\paragraph{Problem.}
A silicon die has thickness $L=$ 0.7 mm and face area $A=$ 10 mm$^2$. From $t=0$ a constant power $P=$ 20 W enters uniformly through the front face. The side walls are insulated, the back face is held at the initial temperature, and $T$ denotes the rise above that temperature. The thermal conductivity is $k=$ 130 W/(m\,K) (compiled value, Ioffe Institute, temperature not stated). The heat capacity per volume is assumed to be $C=$ 1.6 J/(cm$^3$\,K), and $k$ and $C$ are taken as constant, so the numerical results are those of this model die.

(a) Treat the die as a half-space. Find its thermal resistance per unit logarithm of the time constant, and evaluate it at $\tau=t_1=$ 1 ms.
(b) Find the front-face rise at $t_1$ and the share of it that comes from time constants below $t_1$.
(c) Bound the error that the half-space makes in this rise.
(d) Compare the spectra of the half-space and of the die of finite thickness.

\paragraph{Solution, comment 1: what the spectrum means.}
Transforms are taken with $\exp(-st)$, and the impedance $Z(s)$ is the transform of the front-face rise divided by the transform of the power. A resistance $R_1$ in parallel with a heat capacity $\tau/R_1$ has the impedance $R_1/(1+s\tau)$. A continuous chain of such elements in series has
\begin{equation}
Z(s)=\int_{-\infty}^{\infty}\frac{R(z')}{1+s\tau'}\,dz',
\qquad z'=\ln\frac{\tau'}{1\,\mathrm{s}} .
\end{equation}
The logarithm needs a reference time. Another reference shifts $z'$ by a constant and leaves $dz'=d\tau'/\tau'$ unchanged, so $R$ is a resistance in K/W whatever the reference. The density per unit $\tau$ is a different function, $R/\tau$, in K/(W\,s). Below, $R(\tau)$ means the density per unit $\ln\tau$, written as a function of $\tau$.

\paragraph{Comment 2: where the factor $-1/\pi$ comes from.}
Approach the negative real axis from above by setting $s=(-1+i\varepsilon)/\tau$ with $\varepsilon>0$, and write $u=\tau'/\tau$. Then $1+s\tau'=1-u+i\varepsilon u$, and
\begin{equation}
\mathrm{Im}\,\frac{1}{1+s\tau'}=-\frac{\varepsilon u}{(1-u)^2+\varepsilon^2u^2}.
\end{equation}
Since $dz'=du/u$, one factor $u$ cancels:
\begin{equation}
-\mathrm{Im}\,Z=\int_0^\infty R(\tau u)\,\frac{\varepsilon}{(1-u)^2+\varepsilon^2u^2}\,du .
\end{equation}
The weight beside $R$ is positive, and its area follows by completing the square:
\begin{equation}
\int_0^\infty\frac{\varepsilon\,du}{(1-u)^2+\varepsilon^2u^2}
=\frac{\pi}{2}+\arctan\frac1\varepsilon\;\longrightarrow\;\pi
\qquad(\varepsilon\to0^+).
\end{equation}
Outside any fixed interval around $u=1$ the weight is at most $\varepsilon/(1-u)^2$. Two premises now suffice: $R$ is continuous at $\tau$, and $\int|R(\tau u)|/(1+u)\,du/u$ is finite. Under the second, the outer part of the integral vanishes in proportion to $\varepsilon$. Under the first, the inner part tends to $\pi R(\tau)$. Hence
\begin{equation}
R(\tau)=-\frac1\pi\,\mathrm{Im}\,Z\!\left(-\frac1\tau+i0\right).
\end{equation}
Approach from below replaces $\varepsilon$ by $-\varepsilon$ and reverses the sign, so the term $+i0$ is part of the formula.

\paragraph{Comment 3: the impedance that is continued.}
In the half-space $x>0$ the transformed heat equation is $k\,\partial_x^2\hat T=sC\,\hat T$. Its solution that decays with depth is proportional to $\exp(-qx)$, where $q=\sqrt{sC/k}$ and $\mathrm{Re}\,q>0$. The flux condition at the front, $-k\,\partial_x\hat T=\hat P/A$, gives
\begin{equation}
Z(s)=\frac{1}{Akq}=\frac{1}{eA\sqrt s},\qquad e=\sqrt{kC},
\end{equation}
with the effusivity $e$. The condition $\mathrm{Re}\,q>0$ selects the principal square root, whose cut lies on the negative real axis. Just above the cut the argument of $s$ is $\pi$, so $\sqrt s=+i/\sqrt\tau$ and
\begin{equation}
Z\!\left(-\frac1\tau+i0\right)=-\frac{i\sqrt\tau}{eA},
\qquad
R(\tau)=\frac{\sqrt\tau}{\pi eA}.
\end{equation}

\paragraph{Comment 4: the chain of elements has to exist.}
Comment 2 presupposes that $Z$ can be written as the integral over a spectrum. For the half-space this is checked by inserting the result. For $s>0$ the substitution $y=\sqrt{s\tau'}$ gives
\begin{equation}
\int_0^\infty\frac{\sqrt{\tau'}}{\pi eA}\,\frac{1}{1+s\tau'}\,\frac{d\tau'}{\tau'}
=\frac{2}{\pi eA\sqrt s}\int_0^\infty\frac{dy}{1+y^2}
=\frac{1}{eA\sqrt s}.
\end{equation}
Both sides are analytic off the negative real axis, so the identity extends from $s>0$ to the whole cut plane. The integral $\int R\,dz$ diverges at large $\tau$, in agreement with $Z\to\infty$ for $s\to0^+$: the half-space has no finite steady resistance, and its spectrum cannot be normalised to one.

\paragraph{Comment 5: numbers for (a).}
The effusivity is $e=$ 1.44 J/(cm$^2$\,K\,s$^{1/2}$). With $\tau=t_1$,
\begin{equation}
R(t_1)=\frac1{\pi A}\sqrt{\frac{t_1}{kC}}=0.0698\ \mathrm{K/W}.
\end{equation}
The units under the root are $\mathrm{s}\,(\mathrm{m\,K/W})(\mathrm{m^3K/J})=\mathrm{m^4K^2/W^2}$. The root is therefore in m$^2$\,K/W, and division by the area leaves K/W per unit of $\ln\tau$.

\paragraph{Comment 6: from the spectrum to the rise in (b).}
A power step has the transform $P/s$, and $1/[s(1+s\tau)]$ is the transform of $1-\exp(-t/\tau)$. The front-face rise is therefore
\begin{equation}
T(t)=P\int_0^\infty\frac{\sqrt\tau}{\pi eA}\left(1-\exp(-t/\tau)\right)\frac{d\tau}{\tau}.
\end{equation}
With $v=t/\tau$ this becomes
\begin{equation}
T(t)=\frac{P\sqrt t}{\pi eA}\int_0^\infty v^{-3/2}\left(1-\exp(-v)\right)dv
=\frac{2P}{eA}\sqrt{\frac t\pi},
\end{equation}
because integration by parts turns the integral into $2\int_0^\infty v^{-1/2}\exp(-v)\,dv=2\sqrt\pi$. At $t_1$ the rise is
\begin{equation}
T(t_1)=4.95\ \mathrm{K}.
\end{equation}

\paragraph{Comment 7: elements slower than $t$ contribute too.}
The time constants below $t$ correspond to $v>1$. Integration by parts from $v=1$ gives their share of the rise:
\begin{equation}
f=\frac{1}{2\sqrt\pi}\int_1^\infty v^{-3/2}\left(1-\exp(-v)\right)dv
=\frac{1-\exp(-1)}{\sqrt\pi}+\mathrm{erfc}(1).
\end{equation}
This is 51.4\,\%, the same at every $t$. The remaining 48.6\,\% belongs to elements with $\tau>t$, which have begun to charge. Cutting the spectrum at $\tau=t$ would thus discard that part of the rise.

\paragraph{Comment 8: the back face in (c).}
In the die the transformed rise vanishes at $x=L$, so $\hat T$ is proportional to $\sinh[q(L-x)]$. The flux condition then gives
\begin{equation}
Z_L(s)=\frac{\tanh(qL)}{Akq}
=\frac{1}{eA\sqrt s}\left[1+2\sum_{m=1}^\infty(-1)^m\exp(-2mqL)\right].
\end{equation}
Let $D=k/C$ be the diffusivity, here 0.812 cm$^2$/s. The inverse transform of $s^{-3/2}\exp(-b\sqrt s)$ is $2\sqrt t\,\mathrm{ierfc}\!\left(b/(2\sqrt t)\right)$, where $\mathrm{ierfc}(y)=\exp(-y^2)/\sqrt\pi-y\,\mathrm{erfc}(y)$. With $b=2mL/\sqrt D$,
\begin{equation}
\frac{T_L(t)}{T(t)}=1+2\sqrt\pi\sum_{m=1}^\infty(-1)^m\,
\mathrm{ierfc}\!\left(\frac{mL}{\sqrt{Dt}}\right).
\end{equation}
The terms alternate in sign and decrease in size, so the first one bounds the sum. The half-space overestimates the rise, by a fraction of $T(t)$ smaller than
\begin{equation}
2\sqrt\pi\,\mathrm{ierfc}\!\left(\frac{L}{\sqrt{Dt}}\right).
\end{equation}
At $t_1$ the argument is 2.46 and the bound is 0.033\,\%.

How long can the half-space stand in for the die? The front-face rises $T(t)$ and $T_L(t)$ are plotted against time for $P=$ 20 W, $A=$ 10 mm$^2$ and $L=$ 0.7 mm, with the same $k$ and $C$. The curves are indistinguishable at $t_1$ and separate later, as the die levels off towards its steady rise $PL/(kA)=$ 10.8 K while the half-space keeps warming.

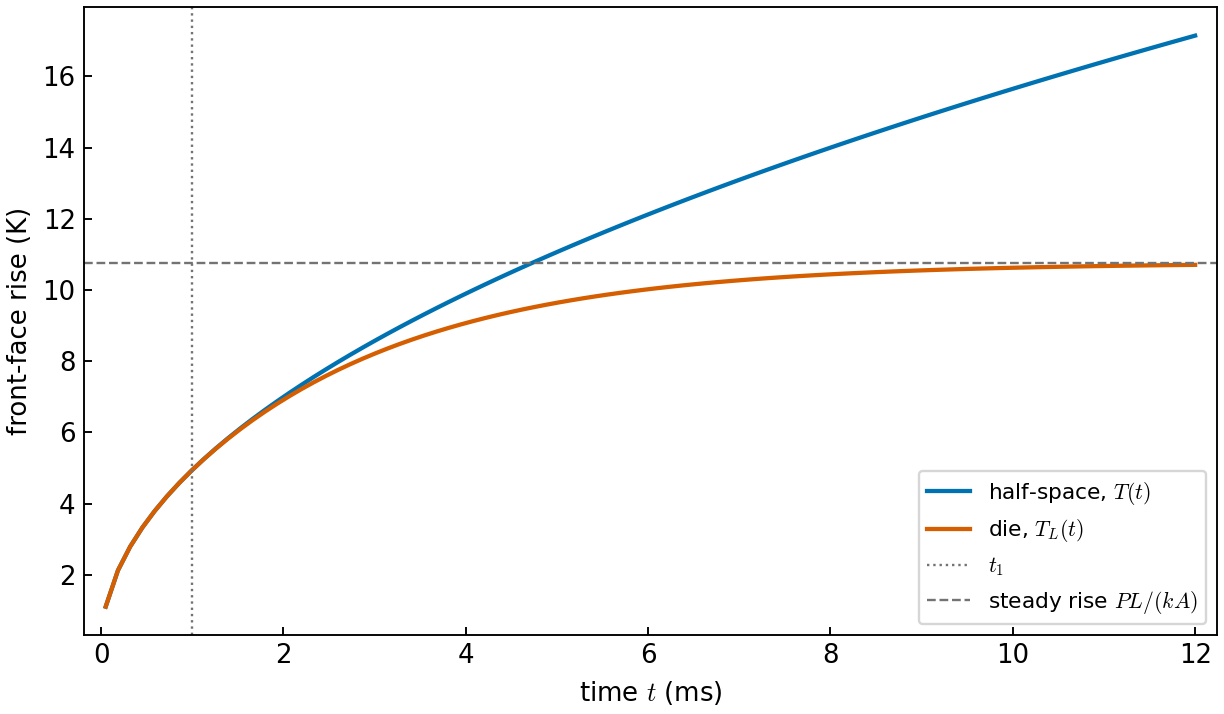

\paragraph{Comment 9: close rises, different spectra, for (d).}
On the negative axis $q=i/\sqrt{D\tau}$, and $\tanh(iy)=i\tan y$ makes $Z_L$ real between its poles:
\begin{equation}
Z_L\!\left(-\frac1\tau\right)=\frac{\sqrt{D\tau}}{kA}\,\tan\frac{L}{\sqrt{D\tau}} .
\end{equation}
The spectrum of the die is zero there. The expansion of $\tanh$ in partial fractions gives what sits at the poles:
\begin{equation}
Z_L(s)=\sum_{n=0}^\infty\frac{R_n}{1+s\tau_n},\quad
\tau_n=\frac{L^2}{\pi^2D\,(n+\frac12)^2},\quad
R_n=\frac{2L}{\pi^2kA\,(n+\frac12)^2}.
\end{equation}
At such a line $R$ is not continuous. By the area found in comment 2, $-\mathrm{Im}\,Z_L/\pi$ tends to a delta function in $\ln\tau$ with weight $R_n$. The two slowest lines lie at $\tau_0=$ 2.44 ms and $\tau_1=$ 0.272 ms. The time constant $t_1$ falls between them, where the die has no spectral weight while the half-space has the density found in (a).

\paragraph{Comment 10: what the two spectra share.}
Compare sums over many lines. Place a cut between the lines $N-1$ and $N$, at $\tau_c=L^2/(\pi^2DN^2)$. Below it the half-space holds
\begin{equation}
\int_0^{\tau_c}\frac{\sqrt\tau}{\pi eA}\,\frac{d\tau}{\tau}
=\frac{2\sqrt{\tau_c}}{\pi eA}=\frac{2L}{\pi^2kA}\,\frac1N ,
\end{equation}
where $e\sqrt D=k$ was used. The die holds the same prefactor times $S_N=\sum_{n\ge N}(n+\frac12)^{-2}$. From $n(n+1)<(n+\frac12)^2<(n+\frac12)(n+\frac32)$ and two telescoping sums,
\begin{equation}
\frac{1}{N+\frac12}<S_N<\frac1N .
\end{equation}
The ratio of the two resistances, $N S_N$, therefore tends to 1 as $N$ grows. For $N=$ 4 the cut is at $\tau_c=$ 0.0382 ms. The half-space holds 0.0273 K/W below it and the die 0.0271 K/W, a ratio of 0.995. The formula $\sqrt\tau/(\pi eA)$ thus describes the lines of the thick die as a density averaged over many of them.